# The Kohn–Sham conductance of the Anderson junction, with comments

**Statement.** One spin-degenerate level lies between two leads. At zero temperature and in the limit of zero bias its conductance is

$$G=\frac{2e^2}{h}\,\frac{4\Gamma_L\Gamma_R}{(\Gamma_L+\Gamma_R)^2}\,\sin^2\!\frac{\pi N}{2},$$

where $N$ is the mean number of electrons on the level. The interacting junction and its Kohn–Sham counterpart obey the same formula with the same $N$.

**Premises and conventions.** The level contributes $\varepsilon_0(n_\uparrow+n_\downarrow)+Un_\uparrow n_\downarrow$ to the Hamiltonian, with $U>0$. Real amplitudes $V_k$ couple it to non-interacting leads with chemical potential $\mu$. The wide-band limit holds: $\Gamma_\alpha=2\pi\sum_{k\in\alpha}|V_k|^2\delta(\omega-\varepsilon_k)$ does not depend on $\omega$, and $\Gamma=\Gamma_L+\Gamma_R$ is a full width at half maximum. There is no magnetic field, and $n_\sigma=N/2$ for each spin. The retarded Green function of the level is

$$g(\omega)=\frac{1}{\omega-\varepsilon_0-\Sigma(\omega)+i\Gamma/2},$$

where $\Sigma$ is due to $U$ alone. The ground state is a local Fermi liquid: $\mathrm{Im}\,\Sigma(\mu)=0$, and $\Sigma$ is the derivative of a Luttinger–Ward functional. The charge $e$ is positive, and $\mu_L-\mu_R=eV$.

## Comment 1. Why an interacting level has a transmission formula

The Meir–Wingreen formula gives the stationary current from lead $\alpha$ into the level:

$$I_\alpha=\frac{ie}{h}\sum_\sigma\int d\omega\,\Gamma_\alpha\left[g^<+f_\alpha\,(g-g^*)\right].$$

The function $g^<$ is unknown out of equilibrium. Stationarity requires $I_L=-I_R=I$, so $I=(\Gamma_RI_L-\Gamma_LI_R)/\Gamma$. In this combination $g^<$ enters twice with opposite signs and cancels. With $g-g^*=2i\,\mathrm{Im}\,g$ and two equal spins,

$$I=\frac{2e}{h}\int d\omega\,(f_L-f_R)\,\frac{\Gamma_L\Gamma_R}{\Gamma}\left[-2\,\mathrm{Im}\,g(\omega)\right].$$

The factor $f_L-f_R$ is already of first order in $V$, so $g$ may be taken at equilibrium. At zero temperature the window has width $eV$ and closes on $\mu$:

$$G=\frac{2e^2}{h}\,\frac{\Gamma_L\Gamma_R}{\Gamma}\left[-2\,\mathrm{Im}\,g(\mu)\right].$$

## Comment 2. From the spectrum at $\mu$ to a phase

Let $\theta$ be the argument of $1/g(\mu)$. Since $\mathrm{Im}\,\Sigma(\mu)=0$, the imaginary part of $1/g(\mu)$ is $\Gamma/2$, hence $\sin\theta=\Gamma|g(\mu)|/2$ and

$$-2\,\mathrm{Im}\,g(\mu)=\Gamma|g(\mu)|^2=\frac{4}{\Gamma}\sin^2\theta .$$

What remains is to connect $\theta$ with $N$.

## Comment 3. The Friedel sum rule, with its logarithm

The occupation per spin is $n_\sigma=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^{\mu}g\,d\omega$. Because $\partial_\omega g^{-1}=1-\partial_\omega\Sigma$,

$$g=\partial_\omega\ln g^{-1}+g\,\partial_\omega\Sigma .$$

Causality gives $\mathrm{Im}\,\Sigma\le0$, so $\mathrm{Im}\,g^{-1}\ge\Gamma/2>0$. The argument of $g^{-1}$ therefore stays between $0$ and $\pi$, and the logarithm never crosses its cut. The argument starts at $\pi$ for $\omega\to-\infty$ and ends at $\theta$. If the second term contributes nothing to the imaginary part, then

$$n_\sigma=1-\frac{\theta}{\pi},\qquad \sin\theta=\sin\pi n_\sigma=\sin\frac{\pi N}{2}.$$

Inserted into Comments 1 and 2, this is the stated conductance.

## Comment 4. Why the second term drops out

Write $g(iy)$ and $\Sigma(iy)$ for the functions at the complex energy $\mu+iy$. The Luttinger–Ward functional $\Phi$ is a sum of closed diagrams built from these $g$, and $\delta\Phi\propto\int dy\,\Sigma_\sigma(iy)\,\delta g_\sigma(iy)$.

Replace $g_\sigma(iy)$ by $g_\sigma(iy+i\eta)$ in every line of one spin. The interaction conserves the number of electrons of each spin, so the lines of that spin form closed loops. At zero temperature $y$ is continuous, and the shift is absorbed in the loop integrations. Hence $\Phi$ does not change, and to first order in $\eta$

$$\int_{-\infty}^{\infty}dy\,\Sigma\,\partial_yg=0 .$$

The function $g(iy)$ jumps at $y=0$, where the lead term changes sign, while $\Sigma$ is continuous there because $\mathrm{Im}\,\Sigma(\mu)=0$. The jump is counted in $\partial_yg$. As $g$ vanishes at both ends, integration by parts gives $\int dy\,g\,\partial_y\Sigma=0$.

In the upper half-plane $g\,\partial_z\Sigma$ is analytic and decays faster than $1/z$. The path from $-\infty$ to $\mu$ can therefore be turned onto the imaginary direction:

$$\int_{-\infty}^{\mu}d\omega\,g\,\partial_\omega\Sigma=-\int_0^\infty dy\,g\,\partial_y\Sigma .$$

Since $g(-iy)=g(iy)^*$ and likewise for $\Sigma$, the integral over all $y$ equals $2i$ times the imaginary part of the integral over $y>0$. The former is zero, so the imaginary part vanishes, as Comment 3 requires.

## Comment 5. What "Kohn–Sham" means here

The density variable is the single number $N$, conjugate to $\varepsilon_0$; the leads and couplings are the same in both systems. Let $K$ be the Hamiltonian minus $\mu$ times the total particle number. Take two level energies $\varepsilon_0<\varepsilon_0'$ with different, non-degenerate ground states, lowest values $K_0,K_0'$ and occupations $N,N'$. The variational principle gives

$$K_0'<K_0+(\varepsilon_0'-\varepsilon_0)N,\qquad K_0<K_0'-(\varepsilon_0'-\varepsilon_0)N' .$$

The sum of the two lines is $0<(\varepsilon_0'-\varepsilon_0)(N-N')$. Thus $N'<N$, and $N$ determines $\varepsilon_0$ for given $U$, $\mu$ and leads.

The Kohn–Sham system has $U=0$ and a level at $\varepsilon_s$ chosen to reproduce $N$. Its spectral function per spin is one Lorentzian,

$$A_s(\omega)=\frac1\pi\,\frac{\Gamma/2}{(\omega-\varepsilon_s)^2+\Gamma^2/4},$$

and integration up to $\mu$ for two spins gives

$$N=1-\frac2\pi\arctan\frac{2(\varepsilon_s-\mu)}{\Gamma},\qquad \varepsilon_s=\mu+\frac\Gamma2\cot\frac{\pi N}{2}.$$

Each $N$ between 0 and 2 has one such $\varepsilon_s$. The Hartree-exchange-correlation potential $v_{\rm Hxc}(N)=\varepsilon_s-\varepsilon_0$ is therefore well defined.

## Comment 6. Why the two conductances agree

The Kohn–Sham electrons do not interact, so their Landauer conductance is

$$G_s=\frac{2e^2}{h}\,\frac{\Gamma_L\Gamma_R}{(\varepsilon_s-\mu)^2+\Gamma^2/4}
=\frac{2e^2}{h}\,\frac{4\Gamma_L\Gamma_R}{\Gamma^2}\,\frac{1}{1+\cot^2(\pi N/2)} .$$

The last fraction is $\sin^2(\pi N/2)$, and $G_s=G$. The agreement rests on one point of the spectrum: both spectral functions have the value $\frac{2}{\pi\Gamma}\sin^2(\pi N/2)$ at $\omega=\mu$.

## Comment 7. Equal conductance, unequal spectra

Take the symmetric point $\varepsilon_0=\mu-U/2$ with leads symmetric about $\mu$, where particle–hole symmetry fixes $N=1$. Suppose the interacting spectral function were also one Lorentzian, with centre $a$ and half-width $b$. Then $g=1/(\omega-a+ib)$ and $\Sigma=a-\varepsilon_0+i(\Gamma/2-b)$. The condition $\mathrm{Im}\,\Sigma(\mu)=0$ gives $b=\Gamma/2$, the sum rule with $N=1$ gives $a=\mu$, and $\Sigma=U/2$ at all energies.

The equation of motion of $g$ contains the correlation function $F$ of $d_\sigma n_{-\sigma}$ with $d_\sigma^\dagger$, where $d_\sigma$ removes an electron from the level. Comparison with the definition of $\Sigma$ gives $UF=\Sigma g$, so

$$U\langle n_\uparrow n_\downarrow\rangle=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^{\mu}\Sigma\,g\,d\omega .$$

A constant $\Sigma=U/2$ would imply $\langle n_\uparrow n_\downarrow\rangle=\frac12 n_\sigma=\frac14$.

This value is excluded. At the symmetric point $U$ multiplies $X=(n_\uparrow-\frac12)(n_\downarrow-\frac12)$, apart from a constant, and $\langle X\rangle=\langle n_\uparrow n_\downarrow\rangle-\frac14$. At $U=0$ the spins are independent and $\langle X\rangle=0$. To first order in $U$,

$$\langle X\rangle=-2U\sum_{m\neq0}\frac{|\langle m|X|0\rangle|^2}{E_m-E_0}<0,$$

where the states belong to $U=0$ and the squared matrix elements add up to $\langle X^2\rangle=\frac1{16}$. The ground-state energy is concave in $U$, so its derivative $\langle X\rangle$ cannot rise again. Hence $\langle n_\uparrow n_\downarrow\rangle<\frac14$ for every $U>0$, and the interacting spectral function is not the Kohn–Sham Lorentzian.

## Comment 8. Where the plateau comes from

The conductance formula gives a plateau if $N$ stays close to 1 while $\varepsilon_0$ moves. Let $\Gamma$ be small compared with both $\mu-\varepsilon_0$ and $\varepsilon_0+U-\mu$. At zeroth order the level holds one electron. In second order in $V_k$ this electron can leave for an empty lead state, or one of opposite spin can enter from a filled state. The part of the energy that depends on $\varepsilon_0$ is

$$E=\varepsilon_0-\sum_{\varepsilon_k>\mu}\frac{|V_k|^2}{\varepsilon_k-\varepsilon_0}-\sum_{\varepsilon_k<\mu}\frac{|V_k|^2}{\varepsilon_0+U-\varepsilon_k}.$$

It is the same for both spin directions, so a superposition of them has the same energy to this order. With $N=\partial E/\partial\varepsilon_0$ and $\sum_k|V_k|^2\to\frac{\Gamma}{2\pi}\int d\varepsilon$,

$$N=1-\frac{\Gamma}{2\pi}\left[\frac{1}{\mu-\varepsilon_0}-\frac{1}{\varepsilon_0+U-\mu}\right].$$

The deviation of $N$ from 1 is of first order in $\Gamma$. The relative loss of conductance, $\cos^2(\pi N/2)$, is of second order. This is the Kondo plateau. The Kohn–Sham system reproduces it by holding $\varepsilon_s$ near $\mu$: over the plateau $v_{\rm Hxc}$ cancels the motion of $\varepsilon_0$ up to terms of order $\Gamma^2$.

## Comment 9. Numbers for a GaAs single-electron transistor

Model the island as a thin conducting disc of assumed radius 90 nm, embedded in homogeneous GaAs. The compiled static dielectric constant is $\epsilon_r=$ 12.87 (300 K, Rakita 2019), and the model assumes the same value at zero temperature. The disc has capacitance $C=8\epsilon_r\epsilon_0^{\rm vac}r$, where $\epsilon_0^{\rm vac}$ is the vacuum permittivity, and

$$U=\frac{e^2}{C}=\frac{e^2}{8\epsilon_r\epsilon_0^{\rm vac}r},$$

which is 1.95 meV. The assumed couplings are $\Gamma_L=$ 0.18 meV and $\Gamma_R=$ 0.10 meV. They give $\Gamma=$ 0.280 meV, $U/\Gamma=$ 6.97 and an asymmetry factor $4\Gamma_L\Gamma_R/\Gamma^2=$ 0.918.

The table follows the gate sweep through three positions of the bare level. $N$ comes from the first-order formula of Comment 8, and the other columns from Comments 5 and 6. Energies are in meV.

| $\mu-\varepsilon_0$ | $N$ | $\varepsilon_s-\mu$ | $v_{\rm Hxc}$ | $G/(2e^2/h)$ |
|---|---|---|---|---|
| $U/4$ | 0.939 | 0.0134 | 0.502 | 0.910 |
| $U/2$ | 1 | 0 | 0.976 | 0.918 |
| $3U/4$ | 1.061 | −0.0134 | 1.45 | 0.910 |

Between the first and last rows the bare level moves by 0.976 meV, and the Kohn–Sham level by 0.0268 meV. The conductance at the outer positions is 0.91 percent below its value at the centre. With $U=0$ and the bare level at $\mu-U/4$, the same junction would have $G/(2e^2/h)=$ 0.0698. In this model the potential $v_{\rm Hxc}$ thus carries the whole difference between an off-resonant level and the Kondo plateau.

The conductance stays almost flat while the bare level sinks from $\mu-U/4$ to $\mu-3U/4$, whereas without interaction it is small and falls further. Both curves show $G/(2e^2/h)$ for $\Gamma_L=$ 0.18 meV and $\Gamma_R=$ 0.10 meV, the upper one with $N$ from the first-order formula of Comment 8. The energy $U=$ 1.95 meV sets the scale of the horizontal axis for both.

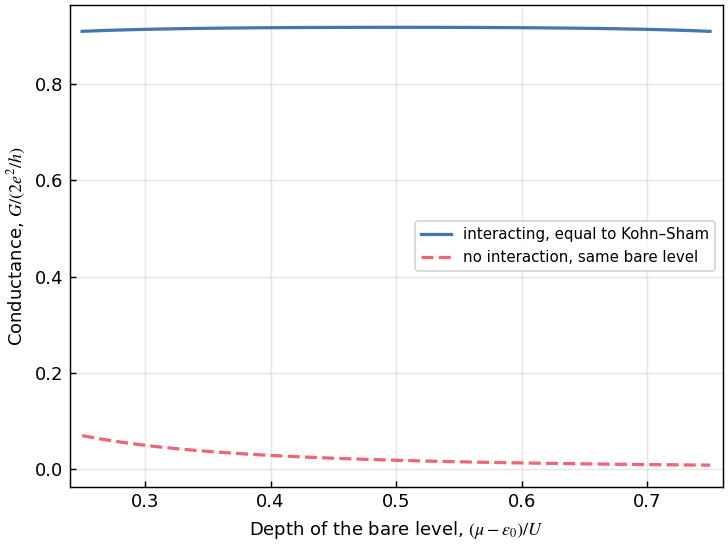

